# Hamaker force between a sphere and a wafer

**Result.** A sphere of radius $R$ whose surface is a distance $D$ from the flat face of a half-space is attracted with the force

$$F(D)=\frac{2AR^3}{3D^2(D+2R)^2}. \tag{1}$$

For $D/R\to0$ it becomes

$$F(D)=\frac{AR}{6D^2}\left[1-\frac DR+O\!\left(\frac{D^2}{R^2}\right)\right]. \tag{2}$$

**Premises.** Molecules $i$ and $j$ at distance $r$ have the nonretarded pair energy $-C_{ij}/r^6$, and pair energies add. Sphere (1), wafer (2) and liquid (3) have uniform number densities $n_1,n_2,n_3$ up to sharp, smooth boundaries. The liquid fills the gap and all other space. No other surface force is included.

**Conventions.** The coordinate $z$ is the height above the wafer face. The energy $W(D)$ vanishes at $D\to\infty$. The force component along $+z$ is $-dW/dD$, and $F=dW/dD$ counts attraction as positive. The Hamaker constant $A$ is defined in Problem 1. It is taken as positive from Problem 5 on.

## Problem 1. One constant for three substances

Show that the liquid enters through a single constant:

$$W(D)=-\frac{A}{\pi^2}J(D),\qquad J=\int_{V_1}\!\int_{V_2}\frac{dV\,dV'}{r^6},$$

$$A=A_{12}-A_{13}-A_{23}+A_{33},\qquad A_{ij}=\pi^2n_in_jC_{ij}.$$

**Solution.** Cut the pair energy off to zero below a molecular distance $\delta<D$. The integral $J$ is unaffected, because each of its pairs is at least $D$ apart.

Compare two states: the sphere fills the volume $V_1$, or liquid fills it. The energy of the second state does not depend on where $V_1$ lies in the liquid. The displaced liquid goes to a remote reservoir, and its energy there is the same for every gap.

The two states differ in the pairs that have a member in $V_1$. Pairs with both members in $V_1$ contribute a constant. For the other pairs, let $J_{\rm ext}$ be the integral of $1/r^6$ between $V_1$ and all space outside it, with $r>\delta$. It is finite and does not depend on the position of $V_1$. The wafer takes the part $J$ of it, and the liquid takes $J_{\rm ext}-J$. The energy difference is therefore, up to a constant,

$$-n_1\left[n_2C_{12}J+n_3C_{13}(J_{\rm ext}-J)\right]+n_3\left[n_2C_{23}J+n_3C_{33}(J_{\rm ext}-J)\right].$$

The terms in $J_{\rm ext}$ are constant too. The terms in $J$ add up to

$$-\left(n_1n_2C_{12}-n_1n_3C_{13}-n_2n_3C_{23}+n_3^2C_{33}\right)J=-\frac{A}{\pi^2}J.$$

Since $J\to0$ for $D\to\infty$, this is $W(D)$.

## Problem 2. A volume element above the wafer

Show that a volume element of the sphere at height $z$ has the energy per volume $u(z)$ and is pulled towards the wafer with the force per volume $\varphi(z)$, where

$$u(z)=-\frac{A}{6\pi z^3},\qquad \varphi(z)=\frac{A}{2\pi z^4}.$$

**Solution.** Divide the wafer into thin layers. A layer at vertical distance $s$ from the element consists of rings of radius $q$ and area $2\pi q\,dq$, at the distance $r=\sqrt{s^2+q^2}$. Integration over the rings gives

$$\int_0^\infty\frac{2\pi q\,dq}{(s^2+q^2)^3}=\left[-\frac{\pi}{2(s^2+q^2)^2}\right]_0^\infty=\frac{\pi}{2s^4}.$$

The layers extend from $s=z$ to infinity:

$$\int_z^\infty\frac{\pi}{2s^4}\,ds=\frac{\pi}{6z^3}.$$

Multiplication by $-A/\pi^2$ from Problem 1 gives $u(z)$. Its derivative is $du/dz=A/(2\pi z^4)$. For $A>0$ the energy rises with height, so the force points towards the wafer and has the magnitude $\varphi=du/dz$.

## Problem 3. The force on the whole sphere

Derive equation (1) from $\varphi(z)$.

**Solution.** Write $a=D$ for the lowest and $b=D+2R$ for the highest point of the sphere. The centre is at $D+R$, so a horizontal slice at height $z$ has the squared radius

$$R^2-(z-D-R)^2=(z-a)(b-z).$$

All points of the slice feel the same $\varphi(z)$. The total force is

$$F=\int_a^b\frac{A}{2\pi z^4}\,\pi(z-a)(b-z)\,dz=\frac A2\int_a^b\left[-\frac1{z^2}+\frac{a+b}{z^3}-\frac{ab}{z^4}\right]dz.$$

The antiderivative of the bracket is

$$\frac1z-\frac{a+b}{2z^2}+\frac{ab}{3z^3}.$$

It equals $\frac1{2b}-\frac a{6b^2}$ at $z=b$ and $\frac1{2a}-\frac b{6a^2}$ at $z=a$. The difference is

$$\frac{3a^2b-a^3-3ab^2+b^3}{6a^2b^2}=\frac{(b-a)^3}{6a^2b^2}.$$

With $b-a=2R$,

$$F=\frac A2\cdot\frac{8R^3}{6D^2(D+2R)^2}=\frac{2AR^3}{3D^2(D+2R)^2},$$

which is equation (1).

## Problem 4. The energy of the sphere

Show that

$$W(D)=-\frac A6\left[\frac RD+\frac R{D+2R}-\ln\frac{D+2R}{D}\right]. \tag{3}$$

**Solution.** Because $W$ vanishes at infinite gap and $F=dW/dD$,

$$W(D)=-\int_D^\infty F(D')\,dD'.$$

The identity

$$\frac1D-\frac1{D+2R}=\frac{2R}{D(D+2R)}$$

turns equation (1) into a square:

$$F=\frac{AR}6\left(\frac1D-\frac1{D+2R}\right)^2.$$

Expand the square and apply the same identity to the mixed term:

$$F=\frac{AR}6\left[\frac1{D^2}+\frac1{(D+2R)^2}-\frac1R\left(\frac1D-\frac1{D+2R}\right)\right].$$

Integration from $D$ to infinity gives

$$\int_D^\infty F\,dD'=\frac{AR}6\left[\frac1D+\frac1{D+2R}-\frac1R\ln\frac{D+2R}D\right].$$

The logarithm has no contribution at the upper limit, where its argument tends to 1. A change of sign yields equation (3).

## Problem 5. Small and large gaps

Let $x=D/R$, $F_0=AR/(6D^2)$ and $W_0=-AR/(6D)$. Show that

$$\frac F{F_0}=f(x)=\frac1{(1+x/2)^2},\qquad 1-x<f(x)<1\quad(x>0),$$

$$\frac W{W_0}=g(x)=1+\frac x{x+2}-x\ln\frac{x+2}x<f(x).$$

Find the gap at which $F_0$ exceeds $F$ by a fraction $p$ of $F_0$, and the limit of $F$ for large gaps.

**Solution.** Division of equation (1) by $F_0$ gives $4R^2/(D+2R)^2$, which is $f(x)$. It is below 1 for $x>0$. The lower bound follows from

$$(1-x)\left(1+\frac x2\right)^2=1-\frac{3x^2}4-\frac{x^3}4<1.$$

The Taylor series is $f=1-x+\frac34x^2+O(x^3)$, which proves equation (2). The leading relative correction to the force is $-D/R$.

Setting $1-f=p$ and solving for $D$ gives

$$D_p=2R\left[\frac1{\sqrt{1-p}}-1\right]. \tag{4}$$

Division of equation (3) by $W_0$ gives $g(x)$. It is also a weighted mean of $f$ over all larger gaps:

$$g=\frac{\int_D^\infty F_0(D')\,f(D'/R)\,dD'}{\int_D^\infty F_0(D')\,dD'}.$$

Since $f$ falls with the gap, this mean lies below $f(x)$. The small-gap formula thus has a larger relative error in the energy than in the force. Expansion for small $x$ gives

$$g=1-x\left(\ln\frac2x-\frac12\right)+O(x^2).$$

For $D/R\to\infty$, equation (1) gives

$$F\to\frac{2AR^3}{3D^4}=\frac{4\pi R^3}3\,\varphi(D),$$

the sphere's volume times the force per volume of Problem 2.

The energy ratio $W/W_0$ lies below the force ratio $F/F_0$ at every gap shown. Both are plotted against $x=D/R$, the only parameter on which they depend. At $x=1$ the force is 0.444 of $F_0$, while the energy is only 0.235 of $W_0$.

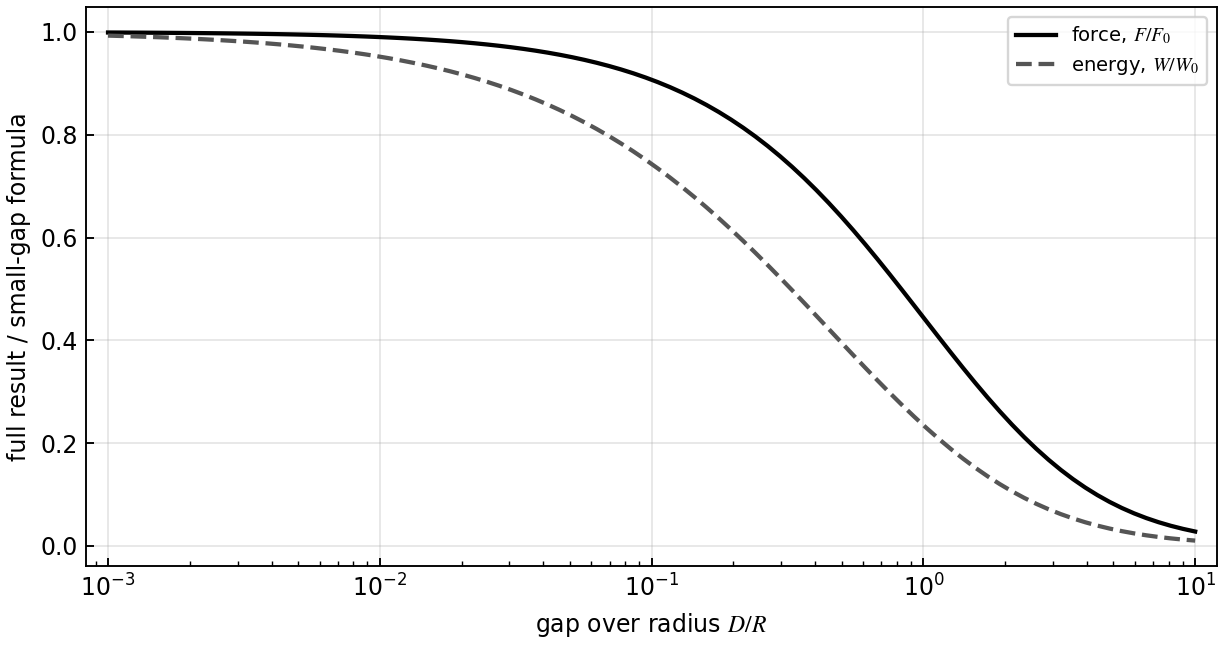

## Problem 6. The part of the sphere that carries the force

Show that the slices between the heights $D$ and $\lambda D$, with $1\le\lambda\le1+2/x$, carry the share

$$S(\lambda)=\left(1+\frac x2\right)^2\left[1-\frac3{\lambda^2}+\frac2{\lambda^3}-x\left(1-\frac1\lambda\right)^3\right] \tag{5}$$

of the force. Deduce that for $x\to0$ half of the force comes from slices less than one gap width above the lowest point of the sphere.

**Solution.** Stop the integral of Problem 3 at $z=\lambda D$, substitute $z=vD$ and divide by $F_0$:

$$3\int_1^\lambda\frac{(v-1)\left[2-x(v-1)\right]}{v^4}\,dv=6\int_1^\lambda\frac{v-1}{v^4}\,dv-3x\int_1^\lambda\frac{(v-1)^2}{v^4}\,dv.$$

The first term on the right is

$$6\left[-\frac1{2v^2}+\frac1{3v^3}\right]_1^\lambda=1-\frac3{\lambda^2}+\frac2{\lambda^3}.$$

In the second term the integrand is the derivative of $\frac13(1-1/v)^3$, so the term equals $-x(1-1/\lambda)^3$. Division by $f(x)$ converts the share of $F_0$ into the share of $F$ and gives equation (5).

At $\lambda=2$ and $x\to0$ the share is $1-\frac34+\frac14=\frac12$. The slice at height $2D$ has the radius

$$\rho=\sqrt{D(2R-D)}, \tag{6}$$

from the slice formula of Problem 3. For small $x$, half of the force thus acts on a cap of radius $\rho$ and height $D$.

## Problem 7. The gap at which a given pull balances the attraction

A constant force $P>0$ pulls the sphere away from the wafer. Show that it balances the attraction at

$$D_*=-R+\sqrt{R^2+\sqrt{\frac{2AR^3}{3P}}}, \tag{7}$$

and that this equilibrium is unstable.

**Solution.** The condition $F(D)=P$ reads

$$\left[D(D+2R)\right]^2=\frac{2AR^3}{3P}.$$

Both factors on the left are positive, so the positive root applies:

$$D^2+2RD-\sqrt{\frac{2AR^3}{3P}}=0.$$

Equation (7) is the positive solution of this quadratic equation.

The net force away from the wafer is $P-F(D)$. Both $D$ and $D+2R$ stand in the denominator of $F$, so $F$ falls as the gap grows. The net force is negative for $D<D_*$ and positive for $D>D_*$. A displacement from $D_*$ therefore creates a force that enlarges it: a sphere inside $D_*$ is drawn to the wafer, and a sphere outside is pulled off.

## Problem 8. A latex sphere near bare silicon in water

A model of a polystyrene latex sphere has the diameter 1000 nm. It lies in water at 298 K near a model of a bare silicon wafer of thickness 0.775 mm. The Hamaker constant of the combination is assumed to be $A=$ 10⁻²⁰ J.

1. Find the force and the energy at gaps of 1, 5, 10 and 20 nm.
2. Find the gap at which the small-gap force is too large by the fraction $p=$ 0.01 of its own value.
3. Find the cap that carries about half of the force at the smallest gap.
4. Find the gap at which a pull of 10⁻¹⁰ N balances the attraction.
5. Find the effect of the finite wafer thickness, with water behind the wafer.

**Solution.** The radius is $R=$ 500 nm. All results below are those of the model with the assumed $A$; the force is proportional to $A$ at a fixed gap.

**1. Force and energy.** Equations (1) and (3) give the following values, with $k_BT$ as the unit of energy.

| $D$ (nm) | $F$ (N) | $F_0$ (N) | $1-F/F_0$ | $-W/k_BT$ | $1-W/W_0$ |
|---|---|---|---|---|---|
| 1 | 8.32 × 10⁻¹⁰ | 8.33 × 10⁻¹⁰ | 0.00200 | 200 | 0.0128 |
| 5 | 3.30 × 10⁻¹¹ | 3.33 × 10⁻¹¹ | 0.00993 | 38.6 | 0.0481 |
| 10 | 8.17 × 10⁻¹² | 8.33 × 10⁻¹² | 0.0197 | 18.6 | 0.0824 |
| 20 | 2.00 × 10⁻¹² | 2.08 × 10⁻¹² | 0.0388 | 8.73 | 0.138 |

The quantity $-W$ is the reversible work that takes the sphere from the gap $D$ to infinite distance against this attraction. In each row the energy deviates more from its small-gap formula than the force does, as Problem 5 requires.

**2. Limit of the small-gap force.** Equation (4) gives $D_p=$ 5.04 nm. The value does not depend on $A$. At smaller gaps the fraction is smaller than $p$, because $f$ falls with the gap.

**3. The cap.** At $D=$ 1 nm equation (6) gives the cap radius $\rho=$ 31.6 nm. Equation (5) with $\lambda=2$ gives the share 0.5007 of the force for this cap.

**4. Balance with the pull.** Equation (7) gives $D_*=$ 2.878 nm. The small-gap formula $F_0=P$ gives $\sqrt{AR/(6P)}=$ 2.887 nm. The second value is the larger one, since $F<F_0$ at every gap. The pull removes the sphere from gaps above $D_*$ and fails to do so from gaps below it.

**5. Wafer thickness.** A wafer of thickness $t$ is a half-space at the gap $D$ minus a half-space at the gap $D+t$. The integral $J$ is additive in the volume of the wafer, so

$$F_t(D)=F(D)-F(D+t).$$

The relative reduction is

$$\frac{F(D+t)}{F(D)}=\left[\frac{D(D+2R)}{(D+t)(D+t+2R)}\right]^2.$$

It increases with $D$, because both $D/(D+t)$ and $(D+2R)/(D+t+2R)$ do. Of the four gaps, 20 nm thus has the largest reduction, and its value there is 1.15 × 10⁻¹⁵.